# The slope of the N-curve at a storage node

**Student:** You force a voltage $V$ on one storage node of an SRAM cell and record the current $I$ that the source supplies. Surely $dI/dV$ is the output conductance of that node, which is positive. How could it turn negative?

**Lecturer:** You are holding the other node fixed, and nothing holds it. Take the access transistors off and the gates free of static current. Let $i_1(V_1,V_2)$ and $i_2(V_1,V_2)$ be the static currents leaving nodes 1 and 2 into the transistors, and define four positive derivatives:

$$g_1=\frac{\partial i_1}{\partial V_1},\quad k_1=\frac{\partial i_1}{\partial V_2},\quad g_2=\frac{\partial i_2}{\partial V_2},\quad k_2=\frac{\partial i_2}{\partial V_1}.$$

Node 2 has no source, so $i_2=0$ and $dV_2/dV_1=-k_2/g_2$. At node 1, $I=i_1$, hence

$$\frac{dI}{dV}=g_1-\frac{k_1k_2}{g_2}=g_1(1-L),\qquad L=\frac{k_1k_2}{g_1g_2}.$$

Here $g_1$ is the total output conductance $g_\text{out}$. The loop gain $L$ is the product of two negative inverter gains, so it is positive.

**Student:** But the source pins node 1. Why should that slope say anything about a free cell?

**Lecturer:** At a zero of $I$ the source supplies nothing, so removing it leaves an equilibrium. Give the nodes capacitances $C_1,C_2$ to fixed potentials. Small deviations then obey

$$C_1\dot v_1=-g_1v_1-k_1v_2,\qquad C_2\dot v_2=-k_2v_1-g_2v_2.$$

The two rates have a negative sum, $-g_1/C_1-g_2/C_2$, and the product $g_1g_2(1-L)/(C_1C_2)$. They are real, because $k_1k_2>0$ makes the discriminant positive. For $L<1$ both are negative: a stable state with positive slope. For $L>1$ one is positive: the metastable state with negative slope. For $L=1$ one rate and the slope both vanish.

**Student:** That is all linear. Show me a whole curve.

**Lecturer:** Two nodes suffice. Measure voltages from the common midpoint of two identical inverters, $x=V-V_m$, and choose

$$i_1=gx_1+\frac{ga\,x_2}{\sqrt{1+x_2^2/s^2}},\qquad i_2=gx_2+\frac{ga\,x_1}{\sqrt{1+x_1^2/s^2}}.$$

The output conductance is $g$ everywhere, $a$ is the magnitude of the midpoint gain, and $s$ sets the voltage scale of saturation. Force $x_1=x$. Then $i_2=0$ gives $x_2=-ax/\sqrt{1+x^2/s^2}$, and inserting this in $i_1$ gives

$$I=gx\left[1-\frac{a^2}{\sqrt{1+(1+a^2)x^2/s^2}}\right].$$

One zero is $x=0$. The others require $1+(1+a^2)x^2/s^2=a^4$, or $x=\pm s\sqrt{a^2-1}$, which are real and distinct for $a>1$.

**Student:** And the slopes? Don't just quote your formula back at me.

**Lecturer:** Differentiate the curve itself:

$$\frac{dI}{dx}=g\left[1-\frac{a^2}{\left(1+(1+a^2)x^2/s^2\right)^{3/2}}\right].$$

This is $g(1-a^2)$ at the centre and $g(1-a^{-4})$ at the outer zeros. Now find $L$ separately. An inverter's gain is $-a/(1+x^2/s^2)^{3/2}$ at input $x$. At the centre both gains are $-a$, so $L=a^2$. At an outer zero $x_2=-x_1$ and both gains are $-1/a^2$, so $L=a^{-4}$. The two routes agree.

For numbers, take $g$ = 0.1 nS, with assumed $s$ = 50 mV. The holding cell has an assumed $a$ = 1.2; the cell at its retention limit has $a=1$.

| Cell and zero | $x$ (mV) | $L$ from gains | $g(1-L)$ (nS) | Slope of curve (nS) |
|---|---:|---:|---:|---:|
| Holding, centre | 0 | 1.44 | −0.0440 | −0.0440 |
| Holding, outer pair | ±33.2 | 0.482 | 0.0518 | 0.0518 |
| Limit, merged zeros | 0 | 1 | 0 | 0 |

**Student:** So at the limit the node has no output conductance left?

**Lecturer:** It still has $g_\text{out}$ = 0.1 nS. Feedback cancels its effect to first order. As $a$ falls to 1, the three zeros merge, and near the centre $I\approx gx^3/s^2$. Force $x$ = 10 mV: with node 2 held at its midpoint the source would supply 1 pA, but with node 2 free it supplies 0.0377 pA.

The holding cell's curve crosses zero three times, falling through the centre and rising through the outer pair, while the curve at the retention limit crosses only once and is flat there. Both show the source current $I$ against the forced voltage $x$ with node 2 free, for $a$ = 1.2 and $a=1$, at fixed $g$ = 0.1 nS and $s$ = 50 mV.

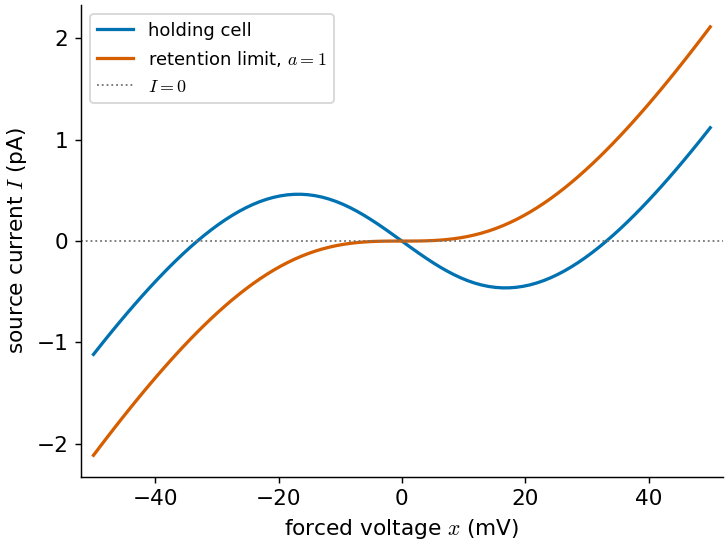

**Student:** That current is positive. Then the merged state is stable, and your zero slope missed it!

**Lecturer:** Zero slope leaves the question to the higher terms. With equal capacitances $C$, release the nodes at $x_1=x$, $x_2=-x$. For $a=1$,

$$C\dot x=-gx\left[1-\frac{1}{\sqrt{1+x^2/s^2}}\right],$$

so $x$ returns towards zero from either side. That is precisely why the bit is lost: both starting signs lead to the same state. For $a>1$ the two signs lead to different outer zeros, each with $L<1$ and a positive slope.